Focal field of a linearly polarised aplanatic lens (Richards–Wolf integrals)

A lens tilts each ray towards the focus, and the electric field tilts with the ray. This page derives the three components of the field near the focus for a uniformly filled, x-polarised pupil. It then shows that the central spot of |E|² is longer along x than along y, and evaluates the spot for a model of an immersion lens at 193 nm.

1. Conventions and premises

Fields are complex amplitudes with the time factor exp(−iωt), in SI units. The z axis is the optical axis, light travels towards +z, and the origin is the focus. The observation point is

r = (ρ cos φ, ρ sin φ, z).

A ray in image space travels along the unit vector

s = (sin θ cos ψ, sin θ sin ψ, cos θ).

The angle ψ is the azimuth of the direction of travel. A ray that passes through the focus with azimuth ψ has therefore left the pupil at azimuth ψ + π. The plane containing the ray and the axis is its meridional plane.

P1. Medium. The light is monochromatic with vacuum wavelength λ. Image space is homogeneous, isotropic, lossless and non-magnetic, with refractive index n and no interfaces. The wavenumber is k = 2πn/λ.

P2. Pupil. The light from an axial object point reaches the pupil as a collimated beam in a medium of index 1. Its field points along x and has uniform phase and uniform real amplitude Eₚ over a circular aperture.

P3. Aplanatic lens. The lens turns this beam into an aberration-free spherical wave converging on the origin, and it obeys the sine condition. A ray entering at height h meets the reference sphere, of radius f about the focus, at the same height:

h = f sin θ.   (1)

The rim of the aperture corresponds to θ = α, with 0 < α < π/2. The numerical aperture is NA = n sin α.

P4. Transmission. The power in each tube of rays is conserved. The field components in and perpendicular to the meridional plane are transmitted with equal amplitude factors and equal phases.

P5. Debye premise. The field in image space is a sum of propagating plane waves whose directions fill the cone θ ≤ α, with none outside it. Their weights are fixed by requiring that, far before the focus, the stationary-phase part of the sum equal the converging wave of geometrical optics. We work in the limit kf → ∞ at fixed α, kρ and kz.

These five premises are the range of validity of everything below.

A weak isotropic absorber of conductivity σ, placed in the field without disturbing it, takes up the power σ|E|²/2 per unit volume. We therefore define the image intensity as |E|² = |Ex|² + |Ey|² + |Ez|².

2. Amplitude on the reference sphere

A plane wave of amplitude E in a medium of index n carries the mean power ½ n ε₀c |E|² per unit area. Take a tube of rays that crosses the pupil in the area h dh dψ. It crosses the reference sphere at right angles, in the area f² sin θ dθ dψ, with an amplitude Eₛ. By P4,

½ ε₀c Eₚ² h dh dψ = ½ n ε₀c Eₛ² f² sin θ dθ dψ.

Equation (1) gives h dh = f² sin θ cos θ dθ. Cancelling the common factors leaves

Eₛ = E₀ √(cos θ),   with E₀ = Eₚ/√n.   (2)

A uniform pupil thus gives an amplitude on the sphere that falls towards the rim, because a given pupil area is spread over an area of the sphere larger by 1/cos θ.

3. Polarisation of each ray

For a ray of azimuth ψ, introduce two unit vectors in the pupil, one in the meridional plane and one perpendicular to it:

e₁ = (cos ψ, sin ψ, 0),
e₂ = (−sin ψ, cos ψ, 0).

The incident polarisation is (1, 0, 0) = e₁ cos ψ − e₂ sin ψ. The lens turns the ray from the z direction into s, which is a rotation through θ about e₂. This rotation leaves e₂ unchanged and carries e₁ into

e₁′ = (cos θ cos ψ, cos θ sin ψ, −sin θ).

By P4 the two components keep their relative amplitude and phase, so the polarisation behind the lens is p = e₁′ cos ψ − e₂ sin ψ. Writing out the components and using the double-angle formulas gives

px = cos θ cos²ψ + sin²ψ = ½[(1 + cos θ) − (1 − cos θ) cos 2ψ],
py = (cos θ − 1) sin ψ cos ψ = −½(1 − cos θ) sin 2ψ,
pz = −sin θ cos ψ.   (3)

The vectors e₁′, e₂ and s form a right-handed orthonormal set. Hence p has unit length and is perpendicular to s.

4. From the converging wave to plane waves

At the point −Rs, a distance R before the focus, the geometrical wave has the amplitude (2) scaled by f/R, since the area of a ray tube is proportional to R². We choose the origin of phase so that this wave is

E(−Rs) = E₀ √(cos θ) p (f/R) exp(−ikR).   (4)

With our time factor, exp(−ikR) describes motion towards the focus. By P5 the field is also

E(r) = ∫ a(s) exp(ik s·r) dΩ,   (5)

where dΩ = sin θ dθ dψ, the integral covers the cone, and the vector weight a(s) is to be found.

Evaluate (5) at r = −Rs₀, with s₀ inside the cone. Use polar coordinates about s₀, put μ = s·s₀, and let ā(μ) be the average of a over the azimuth about s₀. Then

E(−Rs₀) = 2π ∫ ā(μ) exp(−ikRμ) dμ.

The phase is stationary on the sphere of directions at s = s₀, which is the upper limit μ = 1, where ā = a(s₀). One integration by parts gives the leading contribution of this limit for large kR:

2π a(s₀) exp(−ikR)/(−ikR) = (2πi/kR) a(s₀) exp(−ikR).

P5 requires this term to equal (4), so a = −i (kfE₀/2π) √(cos θ) p. Define the real constant

A = kfE₀/2 = kfEₚ/(2√n).

Since s·r = ρ sin θ cos(ψ − φ) + z cos θ, equation (5) becomes

E(r) = −(iA/π) ∫ dθ sin θ √(cos θ) exp(ikz cos θ) ∫ dψ p exp[iξ cos(ψ − φ)],   (6)

with ξ = kρ sin θ. Here and below, θ runs from 0 to α and ψ from 0 to 2π. Each plane wave in (6) has wavenumber k and is transverse, so the sum satisfies the Helmholtz equation and ∇·E = 0.

5. The azimuthal integral and the result

The Jacobi–Anger expansion in Bessel functions of the first kind reads

exp(iξ cos χ) = J₀(ξ) + 2 Σ iᵐ Jₘ(ξ) cos mχ,

with the sum over m = 1, 2, 3, … . Put χ = ψ − φ, multiply by cos mψ or sin mψ, and integrate. Orthogonality of the harmonics selects one term:

∫ cos mψ exp[iξ cos(ψ − φ)] dψ = 2π iᵐ Jₘ(ξ) cos mφ,
∫ sin mψ exp[iξ cos(ψ − φ)] dψ = 2π iᵐ Jₘ(ξ) sin mφ.   (7)

The polarisation (3) contains the harmonics m = 0, 1 and 2, for which iᵐ is 1, i and −1. The ψ integral in (6) therefore has the components

x:  π[(1 + cos θ) J₀(ξ) + (1 − cos θ) J₂(ξ) cos 2φ],
y:  π(1 − cos θ) J₂(ξ) sin 2φ,
z:  −2πi sin θ J₁(ξ) cos φ.

In the first two lines, i² = −1 has cancelled the minus signs of the second harmonics in (3). Three integrals over θ remain:

I₀ = ∫ √(cos θ) sin θ (1 + cos θ) J₀(kρ sin θ) exp(ikz cos θ) dθ,
I₁ = ∫ √(cos θ) sin²θ J₁(kρ sin θ) exp(ikz cos θ) dθ,
I₂ = ∫ √(cos θ) sin θ (1 − cos θ) J₂(kρ sin θ) exp(ikz cos θ) dθ.   (8)

They depend on ρ and z and are independent of φ. Multiply by the prefactor −iA/π of (6), which makes the coefficient of the z component real. The result is the Richards–Wolf field:

Ex = −iA (I₀ + I₂ cos 2φ),
Ey = −iA I₂ sin 2φ,
Ez = −A (2I₁ cos φ).   (9)

On the axis J₁ and J₂ vanish, so the field there points along x. At the focus itself Ex = −iAN, where N is the value of I₀ at ρ = z = 0. With cos θ as the integration variable and C = cos α,

N = (2/3)[1 − C^(3/2)] + (2/5)[1 − C^(5/2)].   (10)

In the focal plane z = 0 the three integrals are real. The longitudinal component Ez is then a quarter period out of phase with the transverse ones. It is odd in x and vanishes on the y axis, while Ey vanishes on both the x and the y axis.

6. Shape of the spot

In the focal plane, add the squared moduli of (9):

|E|²/A² = I₀² + I₂² + 2I₀I₂ cos 2φ + 4I₁² cos²φ.

Insert cos 2φ = 2cos²φ − 1 and divide by the value at the focus. The normalised intensity W = |E|²/(AN)² is

W = [(I₀ − I₂)² + 4(I₀I₂ + I₁²) cos²φ]/N².   (11)

Along the two axes this gives

Wx = [(I₀ + I₂)² + 4I₁²]/N²   (φ = 0),
Wy = (I₀ − I₂)²/N²   (φ = π/2).   (12)

The sign of I₀I₂ + I₁² decides which is larger. Introduce the reduced radius

v = kρ sin α = 2π NA ρ/λ,

so that the Bessel arguments in (8) run from 0 to v. Let j₀ = 2.405 be the first zero of J₀. The first positive zeros of J₁ and J₂ lie beyond it. For 0 < v < j₀ all three Bessel functions are therefore positive throughout the interior of the integration range, as are the angular factors that multiply them. All three integrals are then positive, and

Wx − Wy = 4(I₀I₂ + I₁²)/N² > 0   for 0 < v < j₀.   (13)

By (11), on every circle in this range the intensity is greatest on the x axis and least on the y axis.

Define the half-width along a direction as the smallest radius at which W falls to ½. If the half-width along y lies in the range of (13), then Wx exceeds ½ at every radius up to and including that one. The half-width along x is then the larger: the central spot is elongated along the incident polarisation.

Equation (13) separates two causes. The term 4I₁² is the longitudinal field, which adds intensity on the x axis and none on the y axis. The term 4I₀I₂ comes from Ex, whose amplitude is proportional to I₀ + I₂ along x and to I₀ − I₂ along y.

7. The limit of small aperture

Let α → 0 at fixed v in the focal plane, and put θ = ατ. The angular factors in (8) tend to 2θ, θ² and θ³/2, and the Bessel argument tends to vτ. The integral of τᵐ⁺¹Jₘ(vτ) over τ from 0 to 1 is Jₘ₊₁(v)/v. To leading order in α, therefore,

I₀ = 2α² J₁(v)/v,   I₁ = α³ J₂(v)/v,   I₂ = α⁴ J₃(v)/(2v),   N = α².

Relative to the field at the focus, Ez is of order α and Ey of order α². The difference (13) is of order α², and (11) tends to the round Airy pattern

W = 4[J₁(v)/v]².   (14)

8. Power and the shares of the components

Each plane wave carries the magnetic field H = Y s × E, with Y = nε₀c. Since s × e₁′ = e₂ and s × e₂ = −e₁′, its direction is s × p = e₂ cos ψ + e₁′ sin ψ, with the components

x:  −½(1 − cos θ) sin 2ψ,
y:  ½[(1 + cos θ) + (1 − cos θ) cos 2ψ],
z:  −sin θ sin ψ.

Putting these in place of p in (6) and using (7) gives

Hx = −iYA I₂ sin 2φ,
Hy = −iYA (I₀ − I₂ cos 2φ),
Hz = −2YA I₁ sin φ.

The mean power flux along the axis is Sz = ½ Re(Ex Hy* − Ey Hx*), where the star denotes the complex conjugate. The terms mixing I₀ and I₂ are purely imaginary and drop out, and cos²2φ + sin²2φ = 1 leaves

Sz = ½ YA² (|I₀|² − |I₂|²).   (15)

This flux is independent of φ. The elongation is a property of |E|², while the axial flux is rotationally symmetric.

To integrate over a plane of constant z, write w₀ = 1 + cos θ, w₁ = sin θ and w₂ = 1 − cos θ. With q = k sin θ we have q dq = k² sin θ cos θ dθ, and each integral in (8) becomes a Hankel transform:

Iₘ = ∫ gₘ Jₘ(qρ) q dq,   gₘ = wₘ exp(ikz cos θ)/[k² √(cos θ)],

with gₘ = 0 for q > k sin α. Because α < π/2, each gₘ is square-integrable and Parseval's theorem for Hankel transforms applies. With ρ running from 0 to ∞,

Qₘ = ∫ |Iₘ|² ρ dρ = ∫ |gₘ|² q dq = (1/k²) ∫ wₘ² sin θ dθ.   (16)

As w₀² − w₂² = 4 cos θ, we find Q₀ − Q₂ = 2 sin²α/k². The power through the plane is

P = πYA² (Q₀ − Q₂) = ½ ε₀c Eₚ² π(f sin α)².

This equals the power entering the pupil of radius f sin α, which confirms the magnitude of A.

By (9), the integrals of |Ex|², |Ey|² and |Ez|² over the plane are πA²(2Q₀ + Q₂), πA²Q₂ and 4πA²Q₁. Since w₀² + w₂² + 2w₁² = 4, their sum is 8πA²(1 − C)/k². Equation (16) also gives Q₂ = (1 − C)³/(3k²) and Q₁ = (1 − C)²(2 + C)/(3k²). The shares of the integrated intensity are therefore

ηy = (1 − C)²/24,   ηz = (1 − C)(2 + C)/6,   ηx = 1 − ηy − ηz.   (17)

They depend on the cone angle α and are the same in every plane of constant z.

9. Numerical illustration: a point image in immersion

Take λ = 193 nm and NA = 1.35. The immersion water is represented by a lossless model medium with an assumed index n = 1.44, and the numbers below belong to this model. Then sin α = 0.9375, α = 69.6° and C = 0.348, and (10) gives N = 0.901. The constants f and Eₚ cancel from all normalised quantities.

Numerical integration of (8) at z = 0, followed by (12), gives:

ρ (nm) | I₀/N | I₁/N | I₂/N | Wx | Wy
20 | 0.905 | 0.122 | 0.012 | 0.900 | 0.798
40 | 0.655 | 0.198 | 0.040 | 0.639 | 0.379
60 | 0.341 | 0.202 | 0.068 | 0.330 | 0.075

The intensity falls to ½ at v = 2.15 along x and at v = 1.51 along y. Both values are below j₀, so they lie in the range of (13). The full width at half maximum is vλ/(π NA), which gives

along the polarisation (x): 97.7 nm,
across the polarisation (y): 68.6 nm.

The ratio of the widths is 1.43. The Airy form (14), evaluated with the same λ and NA, has the width 73.6 nm, which lies between the two.

The component Ex taken alone has a full width of 78.2 nm along x. The longitudinal field thus accounts for the larger part of the difference between the two widths. Its intensity |Ez|² has maxima on the x axis at x = ±51.1 nm, where it reaches 17.5 % of the intensity at the focus.

Along y the whole electric field vanishes at ρ = 78.8 nm, where I₀ = I₂. At the same distance along x, the intensity is still 11.2 % of its value at the focus.

How much wider is the spot along the polarisation than across it, and which component makes it so? The plot shows Wx and Wy in the focal plane for λ = 193 nm, NA = 1.35 and n = 1.44, together with the Airy pattern (14) and the two parts of Wx that come from Ex and Ez. Wy falls to ½ at ρ = 34.3 nm, before the Airy pattern, while Wx does so only at 48.9 nm, mainly because the longitudinal field peaks on the flank of the spot.

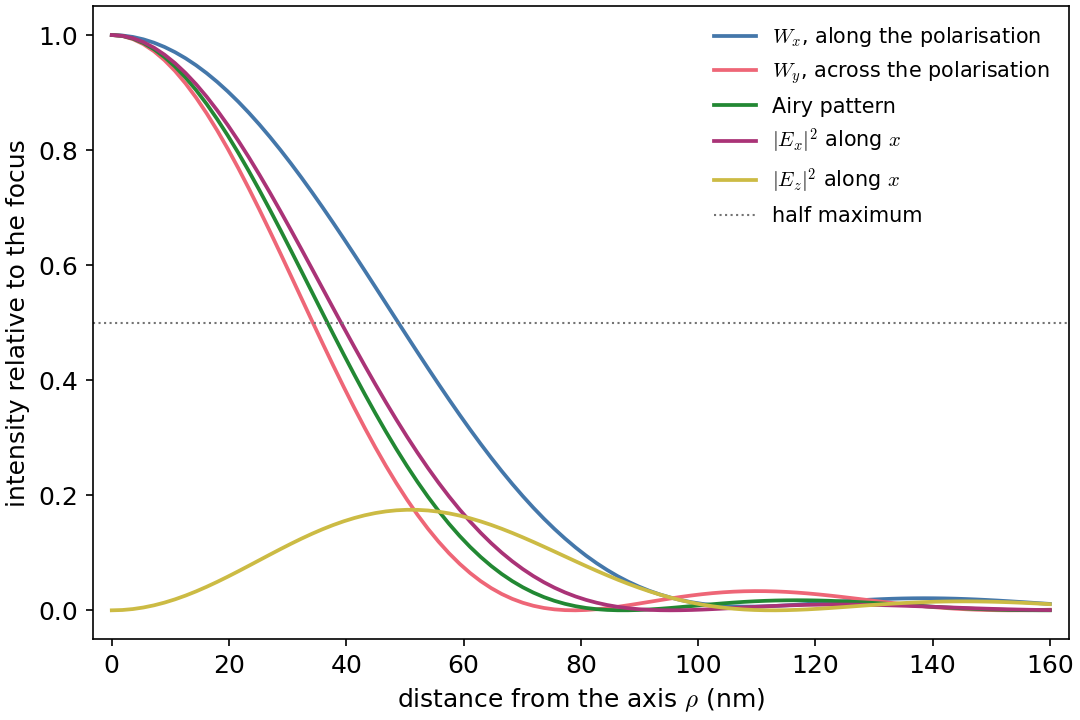

By (17), the intensity integrated over the focal plane is 72.7 % in Ex, 1.8 % in Ey and 25.5 % in Ez.